# Site memory in hafnium–zirconium oxide CVD: finding $r_1$ and $r_2$ from film composition

Three deposition runs with different gas mixtures give three film compositions. Two of the runs fix the two parameters of the terminal-site model, and the third tests the result. Metal 1 is hafnium and metal 2 is zirconium, both supplied as amides with the same ligands.

## Conventions and data

- $f_1$ and $f_2=1-f_1$ are the fractions of the two metal precursors in the gas at the surface. Oxidant and carrier gas are not counted.
- $F_1$ and $F_2=1-F_1$ are the metal fractions in the film. Oxygen is not counted.
- $x=f_1/f_2$ and $y=F_1/F_2$ are the corresponding ratios.

The readings below were made for this exercise and rounded as data are. They describe a model film of the hafnium–zirconium oxide kind.

| Run | Gas fraction $f_1$ | Film fraction $F_1$ |
|---|---|---|
| A | 0.200 | 0.283 |
| B | 0.800 | 0.770 |
| C | 0.500 | 0.534 |

The standard deviations, rounding included, are $\sigma_F=$ 0.004 for each film fraction and $\sigma_f=$ 0.003 for each gas fraction. All six errors are taken as independent, with zero mean.

**Task.** Find $r_1$ and $r_2$ with their errors from runs A and B. Test them on run C. Then find the gas mixture that the film reproduces, and the one that gives equal amounts of both metals.

## The model

The premises are:

1. Each growing site is terminated by metal 1 or metal 2. The fractions of such sites are $\theta_1$ and $\theta_2$.
2. Metal $j$ is incorporated at sites of type $i$ at the rate $k_{ij}\theta_i f_j$, at fixed temperature, total precursor pressure and oxidant supply.
3. The incorporated metal becomes the new terminal metal. The number of sites stays constant, and no metal leaves the film.
4. Growth is steady, so $\theta_1$ and $\theta_2$ are constant.

Incorporating the same metal leaves the site type unchanged. Steady growth therefore requires the two cross rates to balance:

$$k_{12}\theta_1 f_2=k_{21}\theta_2 f_1 .$$

The film ratio is the ratio of the total incorporation rates:

$$\frac{F_1}{F_2}=\frac{f_1\,(k_{11}\theta_1+k_{21}\theta_2)}{f_2\,(k_{12}\theta_1+k_{22}\theta_2)} .$$

Define the self-to-cross ratios $r_1=k_{11}/k_{12}$ and $r_2=k_{22}/k_{21}$. Inserting $\theta_2/\theta_1=k_{12}f_2/(k_{21}f_1)$ gives the composition equation

$$\frac{F_1}{F_2}=\frac{f_1}{f_2}\,\frac{r_1f_1+f_2}{r_2f_2+f_1},
\qquad\text{or}\qquad y=x\,\frac{r_1x+1}{r_2+x}.$$

If the site has no influence on the choice of metal, then $k_{11}/k_{12}=k_{21}/k_{22}$. This means $r_1r_2=1$, and the equation reduces to $y=r_1x$. A product different from one is thus the sign of site memory.

## What the signs already tell

The film is richer in metal 1 than the gas when $y>x$, which is the condition

$$1-r_2>x\,(1-r_1).$$

The readings have $F_1>f_1$ in run A and $F_1<f_1$ in run B. Hence

$$x_A(1-r_1)<1-r_2<x_B(1-r_1).$$

Since $x_A<x_B$, the outer terms require $1-r_1>0$. The left inequality then gives $1-r_2>0$. Taken at face value, the readings place both parameters below one: at each kind of site, the other metal has the larger rate constant.

## Solving for the parameters

Multiplying the composition equation by $r_2+x$ makes it linear in the unknowns:

$$x^2r_1-y\,r_2=g,\qquad g=x(y-1).$$

Runs A and B supply two such equations. Their solution is

$$r_1=\frac{y_Ag_B-y_Bg_A}{D},\qquad
r_2=\frac{x_A^2g_B-x_B^2g_A}{D},\qquad
D=y_Ax_B^2-y_Bx_A^2 .$$

The intermediate values are:

| Run | $x$ | $y$ | $g$ |
|---|---|---|---|
| A | 0.2500 | 0.3947 | −0.1513 |
| B | 4.000 | 3.348 | 9.391 |

With $D=$ 6.106, the estimates are

- $r_1=$ 0.690
- $r_2=$ 0.493

## How errors in the data carry through

Write the composition equation as a fraction, with

$$N_1=r_1f_1^2+f_1f_2,\qquad N_2=r_2f_2^2+f_1f_2,\qquad S=N_1+N_2,\qquad F_1=\frac{N_1}{S}.$$

Its derivatives, with $f_2=1-f_1$, define three positive sensitivities:

$$a=\frac{\partial F_1}{\partial r_1}=\frac{f_1^2N_2}{S^2},\qquad
b=-\frac{\partial F_1}{\partial r_2}=\frac{f_2^2N_1}{S^2},$$

$$c=\frac{\partial F_1}{\partial f_1}=\frac{r_1f_1^2+2r_1r_2f_1f_2+r_2f_2^2}{S^2}.$$

The estimates make the model pass through the measured points of runs A and B. To first order in the errors, each of these runs therefore obeys

$$\delta F=a\,\delta r_1-b\,\delta r_2+c\,\delta f .$$

Move the gas error to the left and call the combined error $\varepsilon=\delta F-c\,\delta f$. Its variance is

$$v=\sigma_F^2+c^2\sigma_f^2 .$$

Solving the pair of equations for runs A and B gives

$$\delta r_1=\frac{b_A\varepsilon_B-b_B\varepsilon_A}{\Delta},\qquad
\delta r_2=\frac{a_A\varepsilon_B-a_B\varepsilon_A}{\Delta},\qquad
\Delta=a_Bb_A-a_Ab_B .$$

Since $\varepsilon_A$ and $\varepsilon_B$ are independent, the variances and the covariance are

$$V_1=\frac{b_A^2v_B+b_B^2v_A}{\Delta^2},\qquad
V_2=\frac{a_A^2v_B+a_B^2v_A}{\Delta^2},\qquad
V_{12}=\frac{a_Ab_Av_B+a_Bb_Bv_A}{\Delta^2}.$$

Evaluated at the estimates, these give

- $r_1=$ 0.690 ± 0.027
- $r_2=$ 0.493 ± 0.020
- correlation coefficient $V_{12}/\sqrt{V_1V_2}=$ 0.36

Run B supplies 97.8 % of $V_1$, and run A supplies 95.3 % of $V_2$. To sharpen $r_1$ in this data set, repeat the hafnium-rich run. To sharpen $r_2$, repeat the zirconium-rich one.

**Check of the first-order step.** Raise $F_1$ of run B by one $\sigma_F$ and solve the two equations again. The estimate of $r_1$ rises by 0.0224, while the first-order formula gives 0.0220. The two shifts differ by less than one twentieth.

## Is there site memory?

The error of the product follows from $\delta(r_1r_2)=r_2\,\delta r_1+r_1\,\delta r_2$:

$$\mathrm{Var}(r_1r_2)=r_2^2V_1+r_1^2V_2+2r_1r_2V_{12}.$$

The result is $r_1r_2=$ 0.340 ± 0.022. It lies more than ten standard deviations below one. Within this model and its stated errors, the data reject a choice of metal that ignores the site.

## Testing run C

Run C was not used in the solution. At its gas fraction the estimates predict $F_1=$ 0.531, against the reading 0.534. The difference, reading minus prediction, is 0.0030.

This difference contains the errors of run C and those inherited from runs A and B. Its variance is

$$V_C=v_C+a_C^2V_1+b_C^2V_2-2a_Cb_CV_{12}.$$

The standard deviation is 0.0062, which is larger than the difference. Run C gives no reason to reject the model at this precision.

## The mixture that the film reproduces

Film and gas fractions coincide when $r_1f_1+f_2=r_2f_2+f_1$. Solving for $f_1$ gives

$$f_1^*=\frac{1-r_2}{2-r_1-r_2},\qquad
\frac{f_1^*}{1-f_1^*}=\frac{1-r_2}{1-r_1}.$$

The second form is positive when $r_1$ and $r_2$ are both below one or both above one. This is the condition for a single coincidence with both metals present. If both parameters equal one, film and gas coincide at every mixture.

Differentiation gives

$$\delta f_1^*=\frac{(1-r_2)\,\delta r_1-(1-r_1)\,\delta r_2}{(2-r_1-r_2)^2},$$

and therefore

$$\mathrm{Var}(f_1^*)=\frac{(1-r_2)^2V_1+(1-r_1)^2V_2-2(1-r_1)(1-r_2)V_{12}}{(2-r_1-r_2)^4}.$$

For these data $f_1^*=$ 0.621 ± 0.019. Leaving out the covariance would give the larger error 0.023, because both parameters lie below one and $V_{12}$ is positive.

At $f_1^*$ the film takes up the metals in the proportion in which the gas holds them. 

The plot below shows the film fraction $F_1$ against the gas fraction $f_1$ from the composition equation, with $r_1=$ 0.690 and $r_2=$ 0.493 held fixed, together with the three runs and the line $F_1=f_1$. The model curve lies above this line at gas fractions below $f_1^*$, where the film is richer in hafnium than the gas, and below it at gas fractions above $f_1^*$.

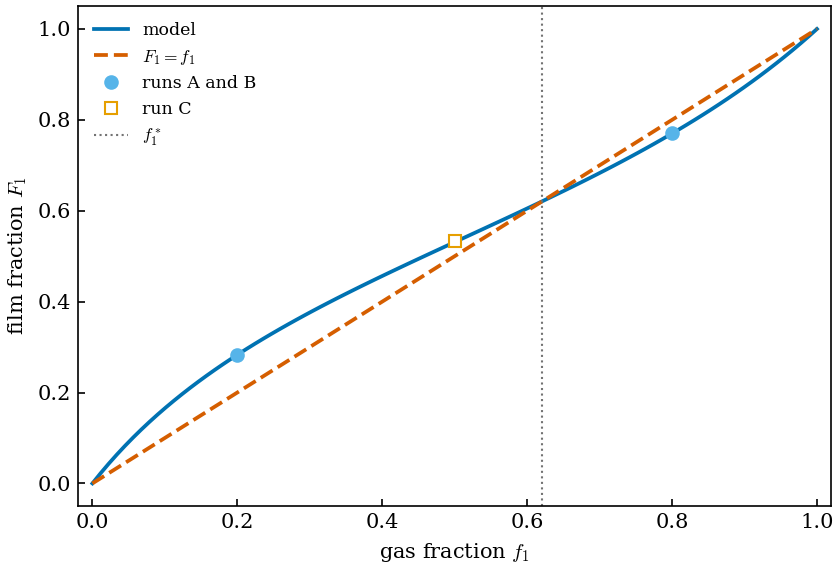

## The mixture for equal metals

Setting $F_1=F_2$ means $N_1=N_2$, so $r_1f_1^2=r_2f_2^2$. The required gas fraction is

$$f_1^{=}=\frac{\sqrt{r_2}}{\sqrt{r_1}+\sqrt{r_2}} .$$

From $x=\sqrt{r_2/r_1}$ and $\delta f_1=f_1f_2\,\delta x/x$, its error is

$$\delta f_1^{=}=\frac{f_1^{=}(1-f_1^{=})}{2}\left(\frac{\delta r_2}{r_2}-\frac{\delta r_1}{r_1}\right),$$

with the variance

$$\mathrm{Var}(f_1^{=})=\frac{\left[f_1^{=}(1-f_1^{=})\right]^2}{4}
\left(\frac{V_1}{r_1^2}+\frac{V_2}{r_2^2}-\frac{2V_{12}}{r_1r_2}\right).$$

The model recipe is $f_1^{=}=$ 0.458 ± 0.006. This error comes from the inferred parameters; an independent error in setting the gas mixture of the new run would add to the variance of the film composition.

## Answers

| Quantity | Value | Standard deviation |
|---|---|---|
| $r_1$ (hafnium) | 0.690 | 0.027 |
| $r_2$ (zirconium) | 0.493 | 0.020 |
| $f_1$ at which film and gas coincide | 0.621 | 0.019 |
| $f_1$ for equal metals in the film | 0.458 | 0.006 |